**Student:** The Euler–Heisenberg Lagrangian is computed for a uniform field. What is the first correction when the field varies in space?

**Lecturer:** Take $\hbar=c=1$, Heaviside–Lorentz units, and a Dirac fermion of mass $m>0$ and charge of magnitude $e$, with $\alpha=e^2/4\pi$. Let the field be static and point along $z$, with strength $B(x,y)>0$ and no electric field. Write $b=eB$ and $f(s)=s\coth s$, and let a prime denote the derivative of a function with respect to its argument. At one loop, and up to a total derivative, the term with two gradients is

$$\delta\mathcal L=-\frac{e(\nabla B)^2}{64\pi^2B}\int_0^\infty\frac{ds}{s}\,e^{-sm^2/eB}f'''(s).\tag{1}$$

We shall derive it from the determinant for a solvable profile, and again from perturbation theory of Landau levels.

## The common starting point

**Student:** Which quantity do the two routes compute?

**Lecturer:** A heat trace. The squared Dirac operator separates into free motion along $z$ and Euclidean time, and the planar operators

$$H_\sigma=(-i\nabla-e\mathbf A)^2-\sigma b,\qquad\sigma=\pm1,$$

each occurring twice. Squaring the operator brings a factor $1/2$ that cancels this doubling. At proper time $T$ the two free directions give $1/4\pi T$, so Schwinger's representation reads

$$\int d^2x\,\mathcal L=-\frac1{4\pi}\int_0^\infty\frac{dT}{T^2}e^{-m^2T}K(T),\qquad K=\sum_\sigma\operatorname{Tr}e^{-TH_\sigma}.\tag{2}$$

In a uniform field the eigenvalues are $2Nb$, with $g_Nb/2\pi$ states per unit area, where $g_0=1$ and $g_N=2$ for $N\ge1$. Their sum gives $f(bT)/2\pi T$ per unit area. The first two terms of its small-$T$ series, $1/2\pi T$ and $b^2T/6\pi$, are removed from (2) by subtracting the vacuum energy and renormalising the charge.

**Student:** A solvable profile depends on one coordinate. How can it fix a formula for $B(x,y)$?

**Lecturer:** Assume that $K$ has a local expansion in gradients. Gauge invariance makes it a functional of $b$, and rotational invariance in the plane allows two structures at second order: $(\nabla b)^2$ and $\nabla^2b$, each times a function of $b$ and $T$. Integration by parts turns the second into the first. Dimensional analysis then leaves one unknown function $h$:

$$K=\int d^2x\left[\frac{f(bT)}{2\pi T}+\frac Tb\,h(bT)\,(\nabla b)^2+\dots\right].\tag{3}$$

Inserting this in (2), with $s=bT$, shows that (1) follows from

$$h(s)=\frac{f'''(s)}{16\pi}.\tag{4}$$

A field depending on $x$ alone suffices to find $h$. Choose $eA_y=a(x)$ with $a'=b$. The momentum $p$ along $y$ is conserved, and

$$H_\sigma=-\partial_x^2+[p-a(x)]^2-\sigma b(x).\tag{5}$$

From now on traces are per unit length in $y$ and include $\int dp/2\pi$.

## First route: the solvable profile

**Lecturer:** Take $b=b_0\operatorname{sech}^2(x/L)$, so that $a=b_0L\tanh(x/L)$. For $\mu>0$ we compute

$$D(\mu)=\sum_\sigma\operatorname{Tr}\ln(H_\sigma+\mu)=-\int_0^\infty\frac{dT}{T}e^{-\mu T}K(T),\tag{6}$$

with the field-free part subtracted on both sides. Put $u=x/L$, $t=\tanh u$, $q=pL$, $\lambda=b_0L^2$ and $M=\mu L^2$. The equation $(H_\sigma+\mu)\chi=0$ becomes

$$\frac{d^2\chi}{du^2}=\left[q^2+\lambda^2+M-2q\lambda t-\ell(\ell+1)(1-t^2)\right]\chi,$$

with $\ell=\lambda$ for $\sigma=1$ and $\ell=\lambda-1$ for $\sigma=-1$. The decay constants at $u\to\pm\infty$ and their mean are

$$\kappa_\pm=\sqrt{(q\mp\lambda)^2+M},\qquad\kappa=\tfrac12(\kappa_++\kappa_-).$$

In the variable $\eta=(1-t)/2$ the equation is of hypergeometric type. The solution that behaves as $e^{-\kappa_+u}$ on the right is

$$\chi=\eta^{\kappa_+/2}(1-\eta)^{\kappa_-/2}\,{}_2F_1(\kappa-\ell,\kappa+\ell+1;1+\kappa_+;\eta).$$

By Gauss's connection formula it behaves on the left as $Je^{-\kappa_-u}$, where

$$J=\frac{\Gamma(1+\kappa_+)\Gamma(\kappa_-)}{\Gamma(\kappa-\ell)\Gamma(\kappa+\ell+1)}.$$

The Gelfand–Yaglom theorem then gives the determinant between Dirichlet walls at $u=\pm U$. For $U\to\infty$ it is proportional to $Je^{(\kappa_++\kappa_-)U}/2\kappa_+$.

**Student:** That depends on the walls, and the integral of its logarithm over $q$ diverges.

**Lecturer:** Two derivatives with respect to $\mu$ make the integral converge. We may therefore shift $q$ and drop boundary terms, at the price of a first-degree polynomial in $\mu$ that we fix afterwards. Every factor containing $\kappa_+$ alone or $\kappa_-$ alone loses its dependence on $\lambda$ under a shift of $q$. It cancels against the field-free part, and this disposes of the walls. The two spin states leave

$$G(\kappa)=-\ln\left[\Gamma(\kappa-\lambda)\Gamma(\kappa-\lambda+1)\Gamma(\kappa+\lambda)\Gamma(\kappa+\lambda+1)\right].$$

Define $v=\kappa^2-\lambda^2$ and, with the digamma function $\psi$,

$$r(w)=\psi(w)+\psi(w+1)-2\ln w.$$

Then $-G'=r(\kappa-\lambda)+r(\kappa+\lambda)+2\ln v$.

To change variables, note that $\kappa_-^2-\kappa_+^2=4q\lambda$ implies $\kappa_-=\kappa+q\lambda/\kappa$. Squaring this gives

$$|q|=\kappa\sqrt{1-M/v},\tag{7}$$

so $v$ runs from $M$ to infinity on each half of the $q$ axis. Integration by parts, with $dv=2\kappa\,d\kappa$, replaces $\int dq\,G$ by $-\int_M^\infty dv\,\sqrt{1-M/v}\;G'$. The term $2\ln v$ is independent of the field and drops out. Set $v=\lambda\rho$ and $\rho_0=\mu/b_0$, restore the factor $1/2\pi L$, and subtract the integrand for $\lambda=0$ at the same $v$:

$$D=\frac{b_0L}{2\pi}\int_{\rho_0}^\infty d\rho\,\sqrt{1-\frac{\rho_0}{\rho}}\left[r(\kappa-\lambda)+r(\kappa+\lambda)-2r(\sqrt{\lambda\rho})\right],\tag{8}$$

where $\kappa=\sqrt{\lambda^2+\lambda\rho}$.

**Student:** You still owe me the polynomial.

**Lecturer:** Binet's formula for the digamma function gives

$$r(w)=-2\int_0^\infty ds\,e^{-2ws}\left(\coth s-\frac1s\right)=-\frac1{6w^2}+\frac1{60w^4}+\dots,\tag{9}$$

the series being for large $w$. Hence (8) vanishes as $\mu\to\infty$. So does (6), because the subtracted $K$ starts at order $T$. The polynomial is zero.

Now let $L\to\infty$ at fixed $b_0$ and $\mu$, which means $\lambda\to\infty$ at fixed $\rho_0$. We have $\kappa-\lambda=\rho/2-\rho^2/8\lambda+\dots$, while $r(\kappa+\lambda)$ is of order $\lambda^{-2}$ and $-2r(\sqrt{\lambda\rho})=1/(3\lambda\rho)+\dots$. Thus $D=D_0+D_1+\dots$, where $D_0$ is (8) with the bracket replaced by $r(\rho/2)$, and

$$D_1=\frac1{2\pi L}\int_{\rho_0}^\infty d\rho\,\sqrt{1-\frac{\rho_0}{\rho}}\left[\frac1{3\rho}-\frac{\rho^2}{8}\,r'(\rho/2)\right].\tag{10}$$

A term with $2j$ gradients scales as $L^{1-2j}$. Therefore $D_0$ belongs to the first term of (3), and $D_1$ to the second.

**Student:** But $\rho$ runs to infinity, so it overtakes $\lambda$. Can you expand under the integral?

**Lecturer:** For large $\rho$ use the series in (9). Its first term contributes $-2/(3\rho^2)$ to the bracket of (8), whatever the value of $\lambda$. Its second contributes $\frac4{15}(\rho^{-4}+\lambda^{-1}\rho^{-3})$. Both are integrable and keep their form when $\rho$ passes $\lambda$. As a direct check, quadrature at $\rho_0$ = 1 gives $(D-D_0)/D_1$ = 0.975 for $\lambda$ = 10, and 0.997 for $\lambda$ = 100.

**Student:** Equation (10) is an integral over the whole profile. Different local functions might give the same integral.

**Lecturer:** We know it for every $\rho_0$, and that settles the matter. Let $\hat h(\rho)=\int_0^\infty ds\,e^{-\rho s}h(s)$. Insert the gradient term of (3) in (6), and use $(b'/b)^2=4t^2/L^2$ and $dx=L\,dt/(1-t^2)$. With the substitution $\rho=\mu/b=\rho_0/(1-t^2)$,

$$D_1=-\int dx\left(\frac{b'}{b}\right)^2\hat h(\mu/b)=-\frac4L\int_{\rho_0}^\infty\frac{d\rho}{\rho}\sqrt{1-\frac{\rho_0}{\rho}}\;\hat h(\rho).$$

This and (10) both integrate a function of $\rho$ against the kernel $\sqrt{\rho-\rho_0}$. Abel's integral equation has a unique solution, so the two functions agree:

$$16\pi\,\hat h(\rho)=\frac{\rho^3}{4}\,r'(\rho/2)-\frac23.$$

Differentiating (9) gives $r'(\rho/2)=4\int_0^\infty ds\,e^{-\rho s}[f(s)-1]$. Since $f(0)=1$, $f'(0)=0$ and $f''(0)=2/3$, three integrations by parts yield

$$\frac{\rho^3}{4}\,r'(\rho/2)=\frac23+\int_0^\infty ds\,e^{-\rho s}f'''(s).$$

The constants cancel, and the uniqueness of the Laplace transform gives (4).

## Second route: perturbed Landau levels

**Student:** You assumed the local form (3) and then fitted it. I want to see it emerge, without the special profile.

**Lecturer:** Let $b(x)$ be any smooth, periodic, strictly positive function that varies on a length $L$, and take $K$ per period. Since $a(x)$ increases monotonically, each $p$ defines one guiding centre $X$ through $a(X)=p$, and $dp=b(X)\,dX$. Put $\xi=x-X$ and let $b$, $b'$, $b''$ stand for the values at $X$. Then

$$a-p=b\xi+\tfrac12b'\xi^2+\tfrac16b''\xi^3+\dots$$

Through two gradients, (5) is the oscillator $-\partial_\xi^2+b^2\xi^2-\sigma b$ plus the perturbations

$$V_1=b'(b\xi^3-\sigma\xi),\qquad V_2=\left(\frac{b'^2}{4}+\frac{bb''}{3}\right)\xi^4-\frac\sigma2b''\xi^2.$$

The oscillator eigenvalues are $b(\nu-\sigma)$, with $\nu=2n+1$ and $n=0,1,2,\dots$ In terms of ladder operators $\xi=(\hat c+\hat c^\dagger)/\sqrt{2b}$, so that $\langle\xi^2\rangle=\nu/2b$ and $\langle\xi^4\rangle=3(\nu^2+1)/8b^2$. The first-order shift from $V_2$ is

$$\langle V_2\rangle=\left(\frac{3b'^2}{32b^2}+\frac{b''}{8b}\right)(\nu^2+1)-\frac{\sigma\nu b''}{4b}.$$

**Student:** And $V_1$ is odd in $\xi$, so it drops out.

**Lecturer:** It drops out at first order. At second order it carries two gradients and must be kept. It connects $n$ to $n\pm1$ and $n\pm3$, with

$$\langle n+1|V_1|n\rangle=b'\sqrt{\frac{n+1}{2b}}\left[\frac32(n+1)-\sigma\right],$$

$$\langle n+3|V_1|n\rangle=b'\sqrt{\frac{(n+1)(n+2)(n+3)}{8b}}.$$

The downward elements follow by replacing $n$ with $n-1$ and $n-3$. The energy denominators are $-2b$ and $-6b$ upward, and $2b$ and $6b$ downward. Using $\sigma^2=1$, the four terms add up to

$$\frac{b'^2}{32b^2}\left[24\sigma\nu-15(\nu^2+1)\right].$$

When we add $\langle V_2\rangle$, the quantum numbers combine into $\nu^2+1-2\sigma\nu=(\nu-\sigma)^2$. With $\nu-\sigma=2N$ the eigenvalues are

$$\varepsilon_N(X)=2Nb+\frac{N^2}{2}\left(\frac{b''}{b}-\frac{3b'^2}{b^2}\right).\tag{11}$$

To this order the lowest level stays at zero, and the multiplicities $g_N$ are unchanged. The heat trace is

$$K=\int dX\,\frac{b}{2\pi}\sum_Ng_N\,e^{-T\varepsilon_N}.$$

Write $C(s)=\coth s=\sum_Ng_Ne^{-2Ns}$, so that $\sum_Ng_NN^2e^{-2Ns}=C''(s)/4$. Expanding the exponential to first order in the shift gives

$$\delta K=-\frac{T}{16\pi}\int dX\left(b''-\frac{3b'^2}{b}\right)C''(bT).$$

**Student:** That contains $b''$, and $C''$ blows up as $2/s^3$ at small $s$. It does not look like (4).

**Lecturer:** Integrate the first term by parts. The boundary term $b'C''(bT)$ cancels by periodicity, and $b''C''$ becomes $-Tb'^2C'''$. With $s=bT$,

$$\delta K=\frac{T}{16\pi}\int dX\,\frac{b'^2}{b}\left[sC'''(s)+3C''(s)\right].$$

By the Leibniz rule the bracket is $(sC)'''=f'''(s)$, in which the poles cancel. This is the gradient term of (3), with $h$ given by (4).

**Student:** Can the routes be compared before the final sum?

**Lecturer:** Yes. The determinant of the first route vanishes at the poles of $\Gamma(\kappa-\lambda)$, where $\kappa=\lambda-N$. Setting $M=-\varepsilon_NL^2$ in (7) gives

$$\varepsilon_NL^2=N(2\lambda-N)\left[1-\frac{q^2}{(\lambda-N)^2}\right].$$

Put $q=\lambda t$, now with $t=\tanh(X/L)$. At fixed $N$ and $|t|<1$, the large-$\lambda$ expansion is $2N\lambda(1-t^2)-N^2(1+3t^2)+\dots$ Equation (11) gives the same, because this profile has $b''/b=(6t^2-2)/L^2$ and $(b'/b)^2=4t^2/L^2$.

## Weak and strong fields

**Student:** Formula (1) has $B$ in the denominator. Is it singular in a weak field?

**Lecturer:** No. With $\gamma=eB/m^2$, write it as

$$\delta\mathcal L=\frac{\alpha(\nabla B)^2}{16\pi\,eB}\,\Phi(\gamma),\qquad\Phi(\gamma)=-\int_0^\infty\frac{ds}{s}\,e^{-s/\gamma}f'''(s).$$

The series $f'''=-\frac8{15}s+\frac{16}{63}s^3+\dots$ shows that the integral converges at $s=0$ without a subtraction. Watson's lemma then gives, for $\gamma\ll1$,

$$\delta\mathcal L=\frac{\alpha(\nabla B)^2}{30\pi m^2}\left(1-\frac{20}{21}\gamma^2+\dots\right).$$

The leading term is the Uehling term. Indeed, one-loop vacuum polarisation multiplies the Maxwell term $-B^2/2$ of a static mode of wave number $k$ by

$$1-\frac{2\alpha}{\pi}\int_0^1d\tau\,\tau(1-\tau)\ln\left[1+\tau(1-\tau)\frac{k^2}{m^2}\right]=1-\frac{\alpha k^2}{15\pi m^2}+\dots,$$

which adds $\alpha k^2B^2/30\pi m^2$, with the same sign and coefficient.

For $\gamma\gg1$ use the partial fractions $f=1+2\sum_{j\ge1}s^2/(s^2+s_j^2)$, with $s_j=\pi j$. Each term contributes $48s_j^2(s_j^2-s^2)/(s^2+s_j^2)^4$ to $-f'''/s$, and this integrates to $6\pi/s_j^3$. Hence $\Phi(\infty)=6\zeta(3)/\pi^2$ = 0.731, where $\zeta$ is Riemann's function, and

$$\delta\mathcal L\to\frac{3\zeta(3)}{32\pi^4}\,\frac{e(\nabla B)^2}{B}.$$

Between the limits, quadrature gives $\Phi$ = 0.0528, 0.360 and 0.669 at $\gamma$ = 0.1, 1 and 10.

**Student:** Then which length must $L$ exceed, $1/m$ or $1/\sqrt{eB}$?

**Lecturer:** Divide the correction by $B^2/2$. On the solvable profile the ratio is $\alpha t^2\Phi/(2\pi eBL^2)$, with $B$ the local field. Its limits are

$$\frac{4\alpha t^2}{15\pi}\,\frac1{(mL)^2}\quad(\gamma\ll1),\qquad\frac{3\zeta(3)\,\alpha t^2}{\pi^3}\,\frac1{eBL^2}\quad(\gamma\gg1).$$

The small parameter multiplying $\alpha$ is thus $1/(mL)^2$ in a weak field and $1/(eBL^2)$ in a strong one. In each case $L$ is compared with the shorter of the two lengths.

The function $\Phi(\gamma)$ that enters this ratio is plotted on logarithmic axes, together with its two limits. It follows the Uehling line $8\gamma/15$ in a weak field and levels off towards $\Phi(\infty)$ = 0.731 in a strong one. The two limits cross at $\gamma$ = 1.37, so the change of regime comes where $1/\sqrt{eB}$ is comparable to $1/m$.

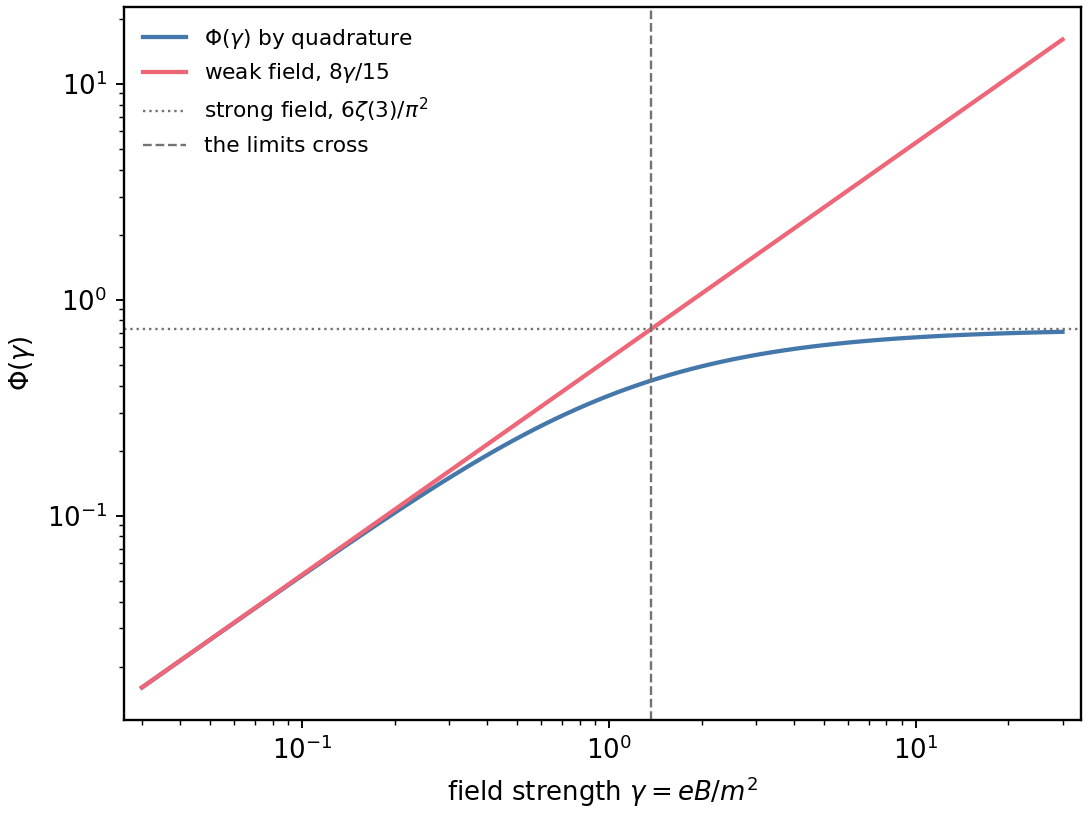

## What each route assumes

**Student:** Which premises do the routes share?

**Lecturer:** Both start from the one-loop formula (2), with $m>0$ and a static magnetic field of fixed direction. Both take $L\to\infty$ first and integrate over proper time term by term. Both rely on locality and rotational invariance to pass from $B(x)$ to $B(x,y)$, and both determine $\delta\mathcal L$ up to a total derivative.

**Student:** And what does the first need on its own?

**Lecturer:** It assumes that the local form (3) holds over the whole profile, including the tails where $b\to0$, and that (8) may be expanded under the integral. It uses the determinant as a function of $\mu/b_0$ in order to invert the Abel and Laplace transforms. It makes no expansion in the field strength, and (8) itself holds for any $L$.

**Student:** And the second?

**Lecturer:** It derives the local form for fields depending on $x$, with no special shape. In exchange it needs a smooth field bounded away from zero and a vanishing boundary term. It also assumes that the perturbation series may be summed over $N$ term by term at fixed $T$, although by (11) the relative shift of a level is of order $N/(bL^2)$ and grows with $N$.

It cannot be applied to the whole $\operatorname{sech}^2$ profile, because in the tails the boundary term $b'C''(bT)\simeq2b'/(bT)^3$ grows as $e^{4|x|/L}$. The two routes therefore work with different classes of fields, and they give the same function $h=f'''/16\pi$.